Annealed importance sampling: the mean and the spread of the weights

1. Definitions and results

Annealed importance sampling carries a configuration from a starting distribution to a target distribution through a chain of intermediate ones, and attaches a weight to each run. The mean weight is a ratio of partition functions. The spread of the weights sets the number of runs needed for a given error bar.

Let x stand for all the atomic coordinates of a system. Take K + 1 functions f_0, f_1, …, f_K, each positive everywhere and each with a finite integral Z_j = ∫ f_j(x) dx. The normalised densities are p_j = f_j/Z_j. For discrete states, read each integral as a sum. Sums and products over j run from 0 to K − 1 unless stated otherwise.

A kernel T_j(x, x′) is the probability density for a simulation move, or a block of moves, to end at x′ when it starts at x. Its integral over x′ is 1, and it may contain a delta function for rejected moves. Each kernel is required to leave its own f_j invariant:

∫ f_j(x) T_j(x, x′) dx = f_j(x′).   (1)

The functions and kernels are fixed in advance. One run draws x_0 from p_0 and then, for j = 1, …, K − 1, draws x_j from the kernel T_j started at x_(j−1), with fresh random numbers. The weight of the run is

w = ∏ f_(j+1)(x_j) / f_j(x_j).   (2)

Each factor compares the next function with the present one at the present configuration, before the next move is made. Angle brackets without a subscript denote the average over runs. The first result is that, for every K ≥ 1,

⟨w⟩ = Z_K/Z_0.   (3)

For f_j = exp(−βU_j), with potential energies U_j at one inverse temperature β, the weight is exp(−βW), where W = Σ [U_(j+1)(x_j) − U_j(x_j)] is the work of switching. With free energies F_j = −(ln Z_j)/β, equation (3) becomes the Jarzynski equality ⟨exp(−βW)⟩ = exp[−β(F_K − F_0)].

The second result takes three further premises.

Geometric path in equal steps. Define D(x) = ln f_K(x) − ln f_0(x) and g_b(x) = f_0(x) exp[bD(x)], so that g_0 = f_0 and g_1 = f_K. The function f_j is g_b at b_j = j/K. Each factor in (2) is then exp[D(x_j)/K], and

ln w = (1/K) Σ D(x_j).   (4)

Well-mixed steps. Each kernel forgets its starting point: T_j(x, x′) = p_j(x′). This choice satisfies (1).

Regularity. The function ψ(b) = ln ∫ g_b(x) dx is finite on an open interval that contains 0 ≤ b ≤ 1. The integral is a Laplace transform in b, so inside that interval it can be differentiated under the integral sign any number of times. Let M be the largest value of |ψ‴(b)| on 0 ≤ b ≤ 1.

Write ⟨…⟩_b for an equilibrium average with density proportional to g_b. Let m(b) be the mean and V(b) the variance of D in that density. The second result is

var(ln w) = I/K + ε,  with I = ∫₀¹ V(b) db and |ε| ≤ (1/2) M/K².   (5)

Neither I nor M depends on K, so K var(ln w) tends to I as K grows.

2. Equilibrium identities used by both routes

Differentiating g_b with respect to b multiplies it by D. One derivative of ψ therefore gives a mean, and a second, by the quotient rule, gives a variance:

ψ′(b) = ⟨D⟩_b = m(b),   ψ″(b) = ⟨D²⟩_b − m(b)² = V(b).   (6)

It follows that |V′(b)| ≤ M along the path, and that the integral in (5) is fixed by the two end states:

I = m(1) − m(0).   (7)

Since g_b exp(tD) = g_(b+t), we also have, wherever ψ(b + t) is finite,

⟨exp(tD)⟩_b = exp[ψ(b + t) − ψ(b)].   (8)

3. First route: follow the weighted population step by step

This route tracks one configuration at a time and proves (3) by induction. It then obtains (5) by adding the variances of the steps.

The mean. Let w_j be the product of the first j factors of (2), with w_0 = 1 and w_K = w. Define the weighted density h_j by requiring, for any bounded observable φ,

⟨w_j φ(x_j)⟩ = ∫ h_j(x) φ(x) dx.

Thus h_j is the histogram of x_j over many runs when each run is counted with its current weight. At the start all weights are 1, so h_0 = p_0 = f_0/Z_0.

Two operations lead from h_j to h_(j+1). First, a run at x has its weight multiplied by f_(j+1)(x)/f_j(x). Second, it moves to x′ with density T_(j+1)(x, x′) and keeps its weight. The move depends on the earlier history through x alone, so the two operations combine to

h_(j+1)(x′) = ∫ h_j(x) [f_(j+1)(x)/f_j(x)] T_(j+1)(x, x′) dx.   (9)

Suppose that h_j = f_j/Z_0. Then f_j cancels in (9), and invariance (1) does the remaining integral:

h_(j+1)(x′) = (1/Z_0) ∫ f_(j+1)(x) T_(j+1)(x, x′) dx = f_(j+1)(x′)/Z_0.

The supposition holds at j = 0, so by induction it holds up to j = K − 1. The last factor of the weight, f_K/f_(K−1), is applied with no move after it, which gives

⟨w φ(x_(K−1))⟩ = (1/Z_0) ∫ f_K(x) φ(x) dx.   (10)

Setting φ = 1 proves (3). Dividing (10) by (3) shows also that ⟨wφ⟩/⟨w⟩ is the equilibrium average of φ in the target density p_K.

The variance. Now add the three further premises. With well-mixed steps the configurations x_0, …, x_(K−1) are independent, and x_j has density p_j. The term D(x_j) in (4) therefore has variance V(b_j). Variances of independent terms add, and the prefactor 1/K enters squared:

var(ln w) = (1/K²) Σ V(b_j).   (11)

The quantity (1/K) Σ V(b_j) is the rectangle rule for I, with V taken at the left end of each interval. On the interval from b_j to b_j + 1/K, the bound on V′ gives

|V(b) − V(b_j)| ≤ M (b − b_j).

Integrating over the interval bounds its error by (1/2) M/K². The K intervals together give

|(1/K) Σ V(b_j) − I| ≤ (1/2) M/K.

Dividing by K and using (11) proves (5).

4. Second route: compare each run with its reverse

This route treats a whole run as one random object and obtains (3) from the normalisation of a reversed process. It then obtains (5) from the difference between forward and reversed averages. It uses no result of Section 3.

The mean. The probability density of the path x_0, …, x_(K−1) is

P = p_0(x_0) T_1(x_0, x_1) ⋯ T_(K−1)(x_(K−2), x_(K−1)).

For each kernel define a reversed kernel, which leads from x′ back to x:

R_j(x′, x) = f_j(x) T_j(x, x′) / f_j(x′).   (12)

It is non-negative, and by (1) its integral over x is 1, so it is a valid move. A reversed run draws x_(K−1) from the target density p_K and applies R_(K−1), …, R_1 in turn. Its path density is

Q = p_K(x_(K−1)) R_(K−1)(x_(K−1), x_(K−2)) ⋯ R_1(x_1, x_0).

Integrating over x_0, then x_1, and so on removes the reversed kernels one at a time and leaves the integral of p_K. Hence Q integrates to 1.

Insert (12) into Q. The kernels T_j that appear are those of P, so

Q = P × [p_K(x_(K−1))/p_0(x_0)] × ∏ f_j(x_(j−1))/f_j(x_j),

where this product runs from j = 1 to K − 1. Write p_K = f_K/Z_K and p_0 = f_0/Z_0. The numerators are then f_1(x_0), …, f_K(x_(K−1)), and the denominators are f_0(x_0), …, f_(K−1)(x_(K−1)). These are the numerators and denominators of (2), so for every path

w P = (Z_K/Z_0) Q.   (13)

Integrate over all paths. The left side gives ⟨w⟩ and the right side gives Z_K/Z_0, which proves (3).

The variance. Define the dissipation of a run as σ = ln(Z_K/Z_0) − ln w. Equation (13) then reads Q = P exp(−σ). Introduce the cumulant generating function

C(s) = ln ⟨exp(−sσ)⟩.

Because P and Q are both normalised, C(0) = C(1) = 0. Differentiating with respect to s gives minus the mean of σ in a path density proportional to P exp(−sσ). That density is P at s = 0 and Q at s = 1. With ⟨…⟩_Q for the average over reversed runs,

C′(0) = −⟨σ⟩,   C′(1) = −⟨σ⟩_Q,   C″(0) = var(σ) = var(ln w).

The average curvature of C between 0 and 1 is the change of its slope:

∫₀¹ C″(s) ds = ⟨σ⟩ − ⟨σ⟩_Q = ⟨ln w⟩_Q − ⟨ln w⟩.

Now add the three further premises. For well-mixed steps (12) gives R_j(x′, x) = p_j(x), and the two path densities factorise:

P = ∏ p_j(x_j),   Q = ∏ p_(j+1)(x_j).

In a reversed run each x_j is thus drawn one step further along the path than in a forward run. By (4), the difference of the two means of ln w is a sum in which all interior terms cancel. With (7),

∫₀¹ C″(s) ds = (1/K) Σ [m(b_(j+1)) − m(b_j)] = I/K.   (14)

It remains to compare this average curvature with C″(0). Since P factorises, applying (8) to each x_j with t = s/K gives

C(s) = Σ [ψ(b_j + s/K) − ψ(b_j)] − s [ψ(1) − ψ(0)].   (15)

For 0 ≤ s ≤ 1 every argument of ψ lies between 0 and 1. Three derivatives with respect to s leave K terms, each at most M/K³ in size. Therefore |C‴(s)| ≤ M/K², and

|C″(s) − C″(0)| ≤ sM/K².

Integrating over s from 0 to 1 and using (14) gives |I/K − var(ln w)| ≤ (1/2) M/K², which proves (5).

5. Bias and error bar

The mean dissipation follows from the same function. Taylor's theorem with integral remainder gives C(1) = C(0) + C′(0) + ∫₀¹ (1 − s) C″(s) ds. Both end values are zero, so

⟨σ⟩ = ∫₀¹ (1 − s) C″(s) ds.

Split 1 − s into 1/2 and 1/2 − s. The first part is evaluated by (14), and the second is integrated by parts:

⟨σ⟩ = (1/2) I/K − (1/2) ∫₀¹ s(1 − s) C‴(s) ds.   (16)

The last term is at most (1/12) M/K² in size. To leading order in 1/K, the mean of ln w thus lies below ln(Z_K/Z_0) by half the variance of ln w. The mean of w itself has no bias, by (3).

For the error bar of that mean, define B = ⟨w²⟩/⟨w⟩². Since exp(−σ) = w/⟨w⟩, we have B = exp C(2). Suppose that ψ is finite up to b = 1 + 1/K. At s = 2 the interior terms of (15) cancel and leave

ln B = [ψ(1 + 1/K) − ψ(1)] − [ψ(1/K) − ψ(0)].   (17)

The variance of w is (B − 1)⟨w⟩². The average of w over N independent runs therefore has a relative standard error of √[(B − 1)/N].

6. Example: cooling a model metal nucleus

Take a model nucleus of a contact metal, with 13 atoms bound to a rigid substrate, annealed from Θ_0 = 600 kelvin to Θ_K = 100 kelvin. Temperature is written Θ, and β = 1/(k_B Θ), with k_B the Boltzmann constant. The potential energy U(x) is the same at all temperatures.

With f_0 = exp(−β_0 U) and f_K = exp(−β_K U), we have D = −(β_K − β_0)U. The geometric path consists of equal steps in inverse temperature. Equation (7) becomes

I = (β_K − β_0)(E_hot − E_cold),

where E_hot and E_cold are the mean potential energies at the two end temperatures.

The model is assumed to be classical and harmonic. It has n = 39 coordinates y_i, three per atom, and U = (1/2) Σ κ_i y_i², summed over the coordinates, with every stiffness κ_i positive. All numbers below belong to this model.

Each coordinate contributes a Gaussian integral √[2π/(βκ_i)] to the partition function. Put r = Θ_0/Θ_K and a = r − 1, so that β = β_0(1 + ab) along the path. The stiffnesses cancel from ratios of partition functions, and

ψ(b) = ψ(0) − (n/2) ln(1 + ab).

At b = 1 this gives ln(Z_K/Z_0) = −(n/2) ln r = −34.9, so the mean weight is 6.7 × 10⁻¹⁶ for every K. Differentiating as in (6), and integrating V, gives

m(b) = −na/[2(1 + ab)],
V(b) = na²/[2(1 + ab)²],
I = na²/(2r) = 81.25,
M = na³ = 4875.

For well-mixed steps, equations (11), (4) and (17) give in turn

var(ln w) = (n/2) Σ a²/(K + aj)²,
⟨σ⟩ = (n/2) [Σ a/(K + aj) − ln r],
B = [(1 + a/K)/(1 + a/(rK))]^(n/2).

The values for four step counts are:

K = 10:  var(ln w) = 10.9,  I/K = 8.12,  ⟨σ⟩ = 4.45,  B = 570
K = 30:  var(ln w) = 2.99,  I/K = 2.71,  ⟨σ⟩ = 1.40,  B = 11.8
K = 100:  var(ln w) = 0.837,  I/K = 0.812,  ⟨σ⟩ = 0.410,  B = 2.20
K = 300:  var(ln w) = 0.273,  I/K = 0.271,  ⟨σ⟩ = 0.136,  B = 1.31

The variance exceeds I/K in each row, because V decreases with b and the sum takes it at the left end of each interval. At K = 100 the excess is 0.024, within the bound of 0.24 from (5).

With N = 1000 runs, the relative standard error of the estimate of Z_K/Z_0 is 75 % at K = 10 and 3.5 % at K = 100.

7. What each route assumes

Shared premises for the mean. Both routes need x_0 drawn from p_0, positive functions with finite integrals, and kernels that are fixed in advance and satisfy (1). Neither uses the geometric path, mixing or a large K to prove (3). Neither uses detailed balance, the stronger condition f_j(x) T_j(x, x′) = f_j(x′) T_j(x′, x).

First route. The starting density supplies the first case of the induction, and positivity allows f_j to cancel in (9). Invariance ensures that a move leaves the reweighted histogram unchanged. No reversed process is needed.

For the variance, this route uses two consequences of mixing: each x_j has density p_j, and the values D(x_j) are pairwise uncorrelated. Any kernels with these two properties give (11). The bound on V′ then turns the sum into the integral. The route also delivers the weighted averages (10).

Second route. Positivity allows the reversed kernels (12) to be defined and keeps σ finite. Invariance enters as their normalisation. The reversed runs serve in the proof and need not be simulated; if detailed balance does hold, R_j is the same kernel as T_j.

For the variance, this route uses the full independence of the configurations, which makes P and Q factorise, together with the bound on ψ‴. From this stronger use of mixing it delivers the generating function (15), the mean dissipation (16) and, with ψ finite up to 1 + 1/K, the second moment (17).

Order of weighting and moving. Both routes evaluate each factor of the weight before the next move. If each factor were evaluated after a well-mixed move at the next stage, its argument would have density p_(j+1), and the path density would be Q. By (13) the mean weight would be

⟨w⟩_Q = (Z_0/Z_K) ⟨w²⟩ = B Z_K/Z_0.

In the model at K = 100, the result would be too large by a factor of 2.20.

Mixing. The kernel that never moves, T_j(x, x′) = δ(x′ − x), satisfies (1). With it every x_j equals x_0, and (4) reduces to ln w = D(x_0). The mean weight is ∫ p_0 (f_K/f_0) dx = Z_K/Z_0, as (3) requires, but var(ln w) = V(0) for every K. In the model this is 487.5, against 0.837 for 100 well-mixed steps. Invariance thus suffices for the mean (3), while the 1/K law (5) rests on mixing as well.

Well-mixed steps and the kernel that never moves are compared in the figure, which shows var(ln w) against K for the model with n = 39 coordinates cooled from 600 to 100 kelvin. Both give V(0) = 487.5 at K = 1, where no move is made, but only with mixing does the variance fall as steps are added. The well-mixed result lies between I/K and the upper bound from (5), and approaches I/K as K grows.

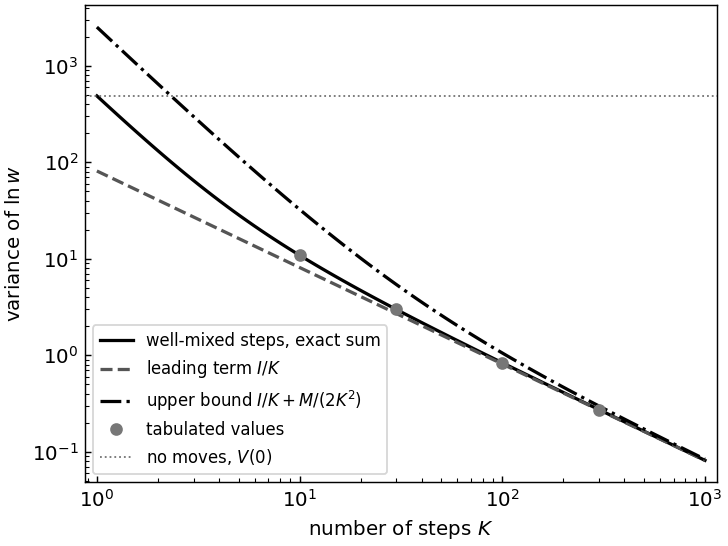

